## Question

A two-dimensional electron gas lies in a perpendicular magnetic field $B$. Derive the first harmonic of its magnetoresistance oscillation for weak oscillations, including thermal and disorder damping. Show how its amplitude yields the effective mass $m$ and the quantum lifetime $\tau_q$. Evaluate the amplitude for a model InAlN/GaN channel at 2 K and 12 T.

## Premises and conventions

Here $e>0$, $\omega_c=eB/m$, and energies are measured from the subband edge. The relative amplitude $A$ is the magnitude of the coefficient of the first-harmonic cosine in $\rho_{xx}/\rho_0$, which is half that harmonic's peak-to-peak swing.

1. One parabolic subband is occupied. Its Landau levels are spin-degenerate, with Zeeman splitting set to zero.
2. Each level is a Lorentzian of half-width at half-maximum $\Gamma=\hbar/(2\tau_q)$. The lifetime $\tau_q$ is independent of energy, temperature and field.
3. Scattering is elastic, and the momentum relaxation rate is proportional to the density of final states: $1/\tau(E)=[g(E)/g_0]/\tau_{tr}$, where $g_0$ is the zero-field density of states.
4. The chemical potential is fixed at $E_F$, with $E_F\gg\hbar\omega_c,\Gamma,k_BT$. The sheet density in the Hall conductivity is $n=g_0E_F$. Results are taken to leading order in these energy ratios.
5. $\omega_c\tau_{tr}\gg1$, and the Hall conductivity has the crossed-field drift value $|\sigma_{xy}|=ne/B$.
6. Weak oscillations mean $\delta^2\ll1$, where $\delta=e^{-\pi/(\omega_c\tau_q)}$.

## (a) Density of states

Each spin-degenerate level holds $2eB/h$ electrons per area, and the levels are $\hbar\omega_c$ apart. The mean density of states is therefore

$$g_0=\frac{2eB/h}{\hbar\omega_c}=\frac{m}{\pi\hbar^2}.$$

With $x=E/(\hbar\omega_c)$ and $\gamma=\Gamma/(\hbar\omega_c)$,

$$\frac{g}{g_0}=\sum_{j}\ell\left(x-j-\tfrac12\right),\qquad \ell(u)=\frac{\gamma/\pi}{u^2+\gamma^2}.$$

The physical levels have $j\ge0$. Extending the sum to all integers adds at most $\Gamma/(\pi E)$: dropping $\gamma^2$ from the denominators raises each added term, and the midpoint sum of the convex function $1/u^2$ lies below its integral. By premise 4 this addition is dropped near $E_F$.

The extended sum has period 1 in $x$. Its Fourier coefficients follow by joining the unit intervals into the whole line:

$$c_s=\int_{-\infty}^{\infty}\ell(u)\,e^{-2\pi is(u+1/2)}\,du=(-1)^s e^{-2\pi|s|\gamma}=(-\delta)^{|s|},$$

because $2\pi\gamma=\pi/(\omega_c\tau_q)$. With $\theta=2\pi E/(\hbar\omega_c)$,

$$\frac{g(E)}{g_0}=1+2\sum_{s=1}^{\infty}(-\delta)^s\cos(s\theta)=1-2\delta\cos\theta+O(\delta^2).$$

## (b) From density of states to resistivity

At energy $E$ the velocity rotates at $\omega_c$ and its correlation decays at the rate $1/\tau(E)$. The diffusion coefficient in two dimensions is

$$D(E)=\frac{v^2}{2}\int_0^\infty e^{-t/\tau(E)}\cos(\omega_ct)\,dt=\frac{v^2}{2}\,\frac{\tau(E)}{1+\omega_c^2\tau(E)^2}.$$

By premise 5 this becomes $D=v^2/[2\omega_c^2\tau(E)]$, which by premise 3 is proportional to $g(E)$. The Einstein relation, summed over energy with Fermi function $f$, gives

$$\sigma_{xx}=e^2\int\left(-\frac{\partial f}{\partial E}\right)g(E)D(E)\,dE
=\frac{e^2g_0v_F^2}{2\omega_c^2\tau_{tr}}\int\left(-\frac{\partial f}{\partial E}\right)\left[\frac{g(E)}{g_0}\right]^2dE.$$

One factor of $g$ counts the carriers at energy $E$, the other their scattering rate. The slowly varying $v^2=2E/m$ was set to $v_F^2=2E_F/m$ by premise 4.

Since $g_0v_F^2/2=n/m$, the prefactor is $ne^2/(m\omega_c^2\tau_{tr})$. Its ratio to $|\sigma_{xy}|$ is $1/(\omega_c\tau_{tr})$, so $\sigma_{xx}^2$ can be dropped from the denominator when the conductivity tensor is inverted:

$$\rho_{xx}=\frac{\sigma_{xx}}{\sigma_{xx}^2+\sigma_{xy}^2}\simeq\left(\frac{B}{ne}\right)^2\sigma_{xx}
=\rho_0\int\left(-\frac{\partial f}{\partial E}\right)\left[\frac{g(E)}{g_0}\right]^2dE,\qquad \rho_0=\frac{m}{ne^2\tau_{tr}}.$$

## (c) First harmonic of the squared density of states

Write $(g/g_0)^2=\sum_s d_se^{is\theta}$ with $d_s=\sum_kc_kc_{s-k}$. Summing the geometric series gives

$$d_0=\sum_k\delta^{2|k|}=\frac{1+\delta^2}{1-\delta^2},\qquad
d_1=-\sum_k\delta^{|k|+|1-k|}=-\frac{2\delta}{1-\delta^2}.$$

The first harmonic relative to the mean is therefore

$$\frac{2d_1}{d_0}\cos\theta=-\frac{4\delta}{1+\delta^2}\cos\theta\simeq-4\delta\cos\theta.$$

The last step uses $\delta^2\ll1$. In the same limit $d_0\to1$, so the mean resistivity is $\rho_0$.

## (d) Thermal average

Set $y=(E-E_F)/(k_BT)$, $q=2\pi k_BT/(\hbar\omega_c)$ and $\theta_F=2\pi E_F/(\hbar\omega_c)$, so that $\theta=\theta_F+qy$. Since $k_BT\ll E_F$, the lower limit of $y$ is moved to $-\infty$. The required integral is

$$J=\int_{-\infty}^{\infty}\frac{e^{y}}{(1+e^{y})^2}\,e^{iqy}\,dy.$$

Close the contour along the line $\operatorname{Im}y=2\pi$. The integrand there is $e^{-2\pi q}$ times its value on the real axis, and the vertical sides vanish at infinity. The enclosed pole is at $y=i\pi$. With $y=i\pi+w$,

$$\frac{e^{y}}{(1+e^{y})^2}=-\frac{1}{4\sinh^2(w/2)}=-\frac1{w^2}+O(1),\qquad e^{iqy}=e^{-\pi q}(1+iqw+\dots),$$

so the residue is $-iq\,e^{-\pi q}$. Hence

$$(1-e^{-2\pi q})J=2\pi q\,e^{-\pi q}\quad\Rightarrow\quad J=\frac{\pi q}{\sinh\pi q}=\frac{X}{\sinh X},\qquad X=\frac{2\pi^2k_BT}{\hbar\omega_c}.$$

$J$ is real, so the average of $\cos(\theta_F+qy)$ is $J\cos\theta_F$. The resistivity with its first harmonic is

$$\boxed{\frac{\rho_{xx}}{\rho_0}=1-A\cos\frac{2\pi E_F}{\hbar\omega_c},\qquad A=4\,\frac{X}{\sinh X}\,\exp\left(-\frac{\pi}{\omega_c\tau_q}\right)}$$

## (e) Mass and quantum lifetime

**Mass from temperature.** At fixed $B$ the exponential cancels in a ratio of amplitudes. For temperatures $T$ and $2T$,

$$\frac{A(T)}{A(2T)}=\frac{\sinh2X}{2\sinh X}=\cosh X,\qquad
m=\frac{\hbar eB}{2\pi^2k_BT}\,\operatorname{arcosh}\frac{A(T)}{A(2T)}.$$

**Lifetime from field.** With $m$ known, $X$ is known at each field, and

$$\ln\left(\frac{A\sinh X}{4X}\right)=-\frac{\pi m}{e\tau_q}\,\frac1B.$$

Plotted against $1/B$, the left side is a straight line through the origin. Its slope $-\pi m/(e\tau_q)$ gives $\tau_q$.

## (f) Numerical illustration

The model InAlN/GaN channel has these assumed parameters: $m/m_e=$ 0.2, $\tau_q=$ 0.08 ps, $\tau_{tr}=$ 1 ps and $n=$ 2 × 10¹³ cm$^{-2}$. The results below belong to this model.

| Quantity at 2 K and 12 T | Value |
|---|---|
| $\hbar\omega_c$ | 6.95 meV |
| $k_BT$ | 0.172 meV |
| $\Gamma$ | 4.11 meV |
| $E_F=\pi\hbar^2n/m$ | 239 meV |
| $\omega_c\tau_{tr}$ | 10.6 |
| $X$ | 0.490 |
| thermal factor $X/\sinh X$ | 0.961 |
| disorder factor $\delta$ | 0.0242 |

$E_F$ exceeds each of $\hbar\omega_c$, $\Gamma$ and $k_BT$ by more than a factor of 10. The small quantities of premises 5 and 6 are $1/(\omega_c\tau_{tr})^2=$ 0.0090 and $\delta^2=$ 5.9 × 10⁻⁴.

The relative amplitude is

$$A=4\,\frac{X}{\sinh X}\,\delta,$$

which equals **0.0931**. Disorder damps this oscillation more strongly than temperature does, since $\delta<X/\sinh X$.

At 4 K and the same field the amplitude is 0.0829. The ratio of the two amplitudes is 1.122, and its inverse hyperbolic cosine returns $m/m_e=$ 0.200. The line in part (e) has slope −44.7 T, which returns $\tau_q=$ 0.0800 ps.

Disorder damping alone, $4\delta$, is compared with the full amplitude $A$ at 4 K and 10 K as the field varies, with $m$ and $\tau_q$ held at the model values. All three curves rise steeply with field because the disorder factor grows. Thermal damping lowers the amplitude only slightly at the lower temperature and much more at the higher one.

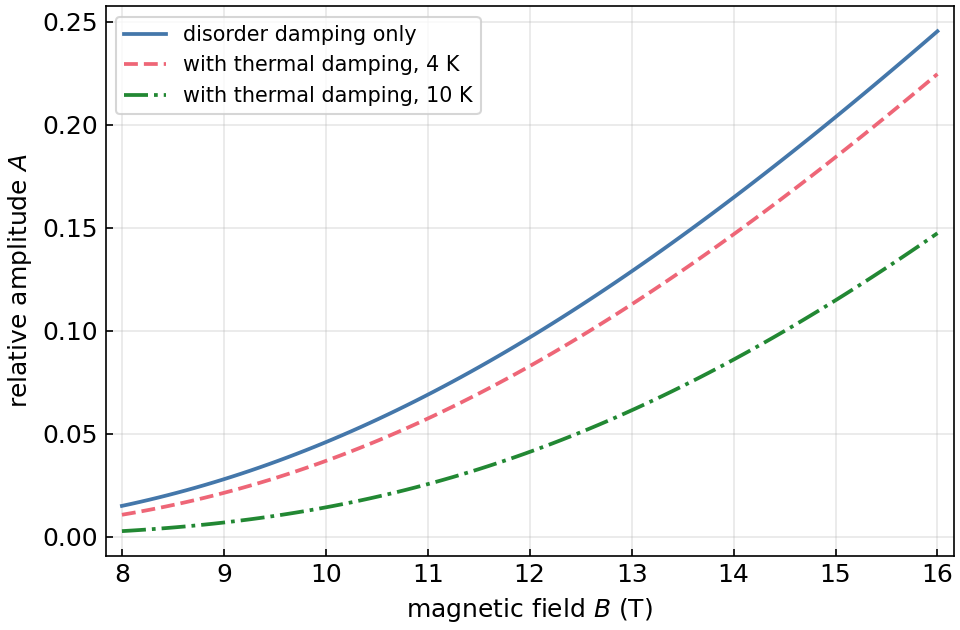

